Dear Clara,

In your vertical npn, the onset of base push-out depends on whether the electrons in the collector drift at saturated speed or obey Ohm's law. Below is an attempt that confuses the two, followed by its repair.

THE MODEL

The epitaxial collector runs from the base at x = 0 to the n⁺ layer at x = W, with W = 10 µm and donor density N = 10¹⁵ cm⁻³. The total junction voltage, reverse bias plus built-in voltage, is held at V = 2 V. The pulse plateau carries J = 1000 A/cm² in steady state.

J is the magnitude of the electron current density and q the positive elementary charge. E is the magnitude of the field, which points from the n⁺ layer to the base, so electrons drift towards larger x. With n for the electron density and ε for the permittivity, Poisson's equation outside any hole-filled region reads

dE/dx = q(n − N)/ε.

The electron speed is taken as μE up to the field E_c = v/μ, and as v above it. I assume μ = 1250 cm²/(V s), v = 10⁷ cm/s and a relative permittivity of 12. The numbers below therefore belong to this model collector.

Push-out means that holes and electrons from the base fill the strip 0 < x < w. I take that strip as neutral and free of voltage drop, so all of V falls across the rest of the collector. There I keep drift and neglect diffusion.

THE ATTEMPT (WRONG FOR THIS COLLECTOR)

Line 1. The electrons move at v, so n = J/(qv).

Line 2. Poisson's equation then gives a constant slope,

dE/dx = (J − qvN)/(εv).

Line 3. At onset the field has just fallen to zero at x = 0. Integrating E from 0 to W gives

V = (J_K − qvN)W²/(2εv),

and therefore

J_K = qvN + 2εvV/W².

Line 4. Above J_K the field starts from zero at x = w instead. The voltage condition becomes

V = (J − qvN)(W − w)²/(2εv),

which gives

w = W[1 − √((J_K − qvN)/(J − qvN))].

Line 5. The numbers give J_K = 1640 A/cm². The plateau at 1000 A/cm² lies below this, so the attempt concludes that w = 0 and the base keeps its width. That conclusion is wrong.

THE SYMPTOM

Put the attempt's own field back into the velocity law. At its onset,

E(x) = 2Vx/W²,

with its peak E_p, twice V/W, at the n⁺ layer:

E_p = E(W) = 4000 V/cm.

Saturation requires

E_c = v/μ = 8000 V/cm.

The peak lies below E_c, so the electrons are saturated nowhere in the layer. The solution contradicts the premise from which it was built.

THE FAULTY LINE

It is line 1. The relation n = J/(qv) needs E ≥ E_c, whereas at lower fields the drift law gives n = J/(qμE). Lines 2 to 4 follow correctly from line 1, but they inherit its premise.

THE MENDED DERIVATION

Start with a neutral collector, n = N, in the ohmic range. Its field is uniform:

E₀ = J/(qμN).

Across the full length this takes the voltage E₀W. While E₀W is less than V, some voltage is left for a depletion layer at the junction. That remainder vanishes when E₀W = V, which sets the onset:

J₀ = qμNV/W.

For a larger J, an ohmic layer of full length would need more than V. It must shorten to a length ℓ that satisfies

V = Jℓ/(qμN), or ℓ = qμNV/J = WJ₀/J.

The hole-filled strip takes up the remaining length:

w = W − ℓ = W(1 − J₀/J).

This holds for J₀ ≤ J ≤ qvN. The upper limit is the current at which E₀ reaches E_c. The range exists if V < vW/μ, and here vW/μ = 8 V, so your 2 V satisfies the condition.

For your collector,

J₀ = 401 A/cm²,
qvN = 1600 A/cm²,
w = 5.99 µm at J = 1000 A/cm².

The plateau lies between the two limits. The drift field is E₀ = 4990 V/cm, below E_c, so this solution agrees with its premise.

WHAT NEUTRALITY COSTS

The uniform field cannot join the zero field of the hole-filled strip without a transition. To find its effect, keep n = J/(qμE) = NE₀/E in Poisson's equation:

dE/dx = (qN/ε)(E₀ − E)/E.

Starting from zero at x = w, the field rises towards E₀ and reaches some E₁ < E₀ at x = W. Multiply by E and integrate over the drift layer:

E₀ℓ − V = εE₁²/(2qN).

Hence

ℓ = V/E₀ + εE₁²/(2qNE₀).

The second term is smaller than εE₀/(2qN) = 0.166 µm. Solving for E₁ at your plateau current changes w from 5.99 µm to 5.83 µm. The push-out remains.

THE SIZE OF THE ERROR

The attempt puts the onset at 1640 A/cm² instead of 401 A/cm², too high by a factor of 4.11. At the plateau it reports no added base width, while the neutral ohmic solution gives 5.99 µm, or 59.9 % of the collector.

The discrepancy grows up to the end of the ohmic range. At J = qvN the mended formula gives

w = W − μV/v = 7.50 µm,

while the attempt still reports zero, because qvN lies below J_K.

The width w of the hole-filled strip is plotted against J for your collector, with W = 10 µm, N = 10¹⁵ cm⁻³, V = 2 V and the assumed material parameters held fixed. In the neutral ohmic solution it leaves zero at J₀, climbs steeply at first and then more slowly, while the attempt stays at zero across the whole range, including your plateau.

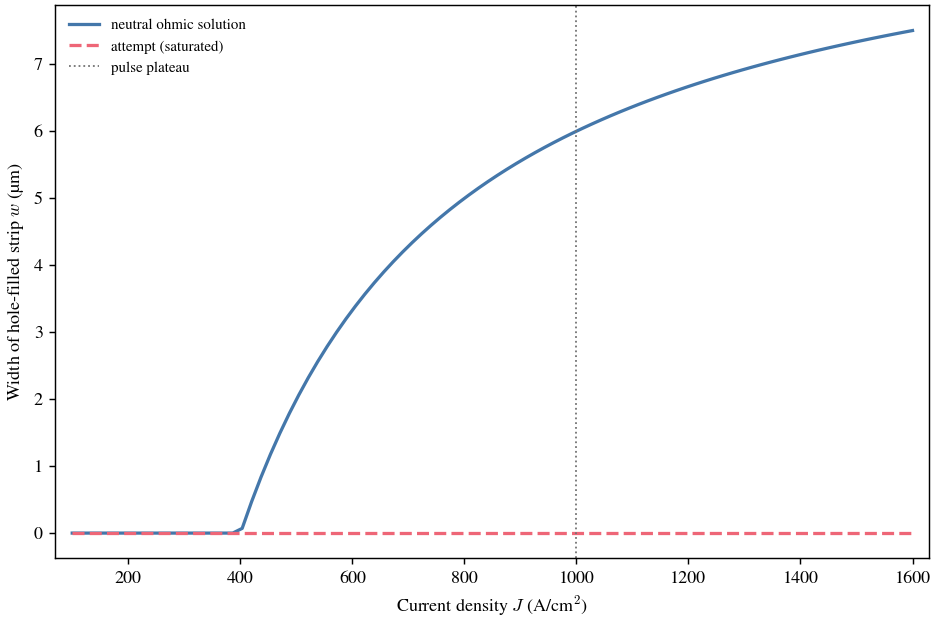

WHERE THE SATURATED FORMULA BELONGS

The same field test shows when line 1 is a reasonable premise. At the saturated onset, E(x) = 2Vx/W² is below E_c over the fraction

E_c/E_p = v/(μE_p)

of the collector, provided this ratio is less than 1. Raise the total junction voltage to 80 V in the same model, and the fraction is 5 %. The saturated premise then holds over the rest of the layer, and its formula gives J_K = 3300 A/cm². At your 2 V the ratio is 2, which exceeds 1: no part of the collector meets the premise.

So compare E_p, twice V/W, with v/μ before choosing the formula. For the present pulse, use J₀ = qμNV/W and w = W(1 − J₀/J).

Yours,
Martin